## Appendix: Response of the cure-rate peak to its rate constants

**Model.** A hydroxyl-rich epoxy resin for underfill cures isothermally. Its conversion $a$ obeys

$$\frac{da}{dt}=(k_1+k_2a)(1-a),\qquad a(0)=0,$$

with constant $k_1,k_2>0$. In this model, hydroxyl groups present at the start set $k_1$, and those formed during cure act through $k_2a$. The assumed values are $k_1=$ 0.001 s$^{-1}$, raised to represent the hydroxyl-rich resin, and $k_2=$ 0.002 s$^{-1}$.

**Question.** How does the time $t_p$ of the rate peak respond if (A) $k_1$, (B) $k_2$, or (C) both are multiplied by 1.1? What happens if (D) $k_1$ alone is multiplied by 3?

**Result used.** Separating variables and splitting into partial fractions gives the time to reach conversion $a$:

$$t(a)=\frac{1}{k_1+k_2}\ln\frac{k_1+k_2a}{k_1(1-a)}.$$

Solving for $a$,

$$a(t)=\frac{1-e^{-(k_1+k_2)t}}{1+(k_2/k_1)\,e^{-(k_1+k_2)t}}.$$

The derivative of the rate with respect to $a$ is $k_2-k_1-2k_2a$. For $k_2>k_1$ it changes from positive to negative at

$$a_p=\frac{k_2-k_1}{2k_2},\qquad t_p=t(a_p)=\frac{\ln(k_2/k_1)}{k_1+k_2}.$$

Here $a_p=$ 0.250 and $t_p=$ 231 s.

### Prediction by reasoning

Raising either constant shortens the time to any fixed conversion $0<a<1$, because the rate rises at every conversion between 0 and $a$. The peak, however, also moves in conversion.

- **A:** $a_p$ falls, and each conversion comes sooner. Both effects make the peak earlier.
- **B:** $a_p$ rises, while each conversion comes sooner. The effects oppose each other, so the sign needs the logarithmic derivatives below.
- **C:** $a_p$ stays fixed and all times shrink by the common factor. Equal activation energies of $k_1$ and $k_2$ would give this response to a temperature rise.
- **D:** $k_1$ now exceeds $k_2$. The rate falls from the start, so its maximum lies at $t=0$.

For small changes, the relative shift of $t_p$ is the relative change of the constant times

$$S_1=\frac{\partial\ln t_p}{\partial\ln k_1}=-\frac{1}{\ln(k_2/k_1)}-\frac{k_1}{k_1+k_2},$$

$$S_2=\frac{\partial\ln t_p}{\partial\ln k_2}=\frac{1}{\ln(k_2/k_1)}-\frac{k_2}{k_1+k_2}.$$

Here $S_1=$ −1.78 and $S_2=$ 0.776, so B delays the peak. Their sum is $-1$, as the scaling in C requires.

### Calculation

The estimate uses $S_1$, $S_2$ or their sum; the remaining columns use the full formulas.

| Change | Estimated shift of $t_p$ (%) | Calculated shift (%) | New $t_p$ (s) | New $a_p$ |
|---|---:|---:|---:|---:|
| A | −17.8 | −16.5 | 193 | 0.225 |
| B | 7.76 | 6.64 | 246 | 0.273 |
| C | −10 | −9.09 | 210 | 0.250 |

In D the maximum rate is the initial rate, 0.00300 s$^{-1}$.

The later peak in B does not mean slower cure: the time to $a=$ 0.9 falls from 1110 s to 1060 s.

The sign in B depends on the starting ratio $q=k_2/k_1>1$. The condition $S_2>0$ is equivalent to $1+1/q>\ln q$. The left side falls with $q$ and the right side rises, so the sign changes once, at $q=$ 3.59. Below this ratio a small increase in $k_2$ delays the peak; above it, the same increase advances the peak.

The peak time $t_p$ is plotted against $q$, with $k_1$ held at 0.001 s$^{-1}$ and $k_2$ varied. It rises steeply from zero at $q=1$ to a maximum of 278 s at the sign change, then falls more gradually. The starting ratio of the resin lies on the rising side, where B delays the peak.

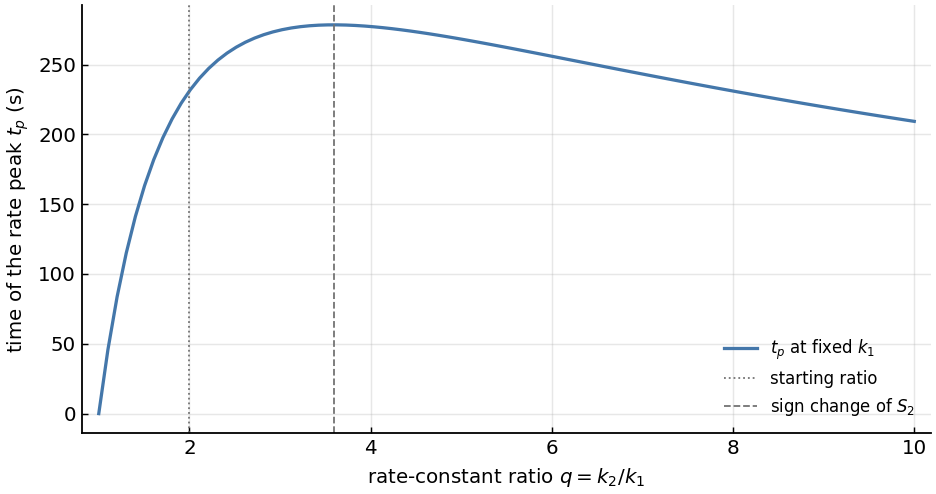

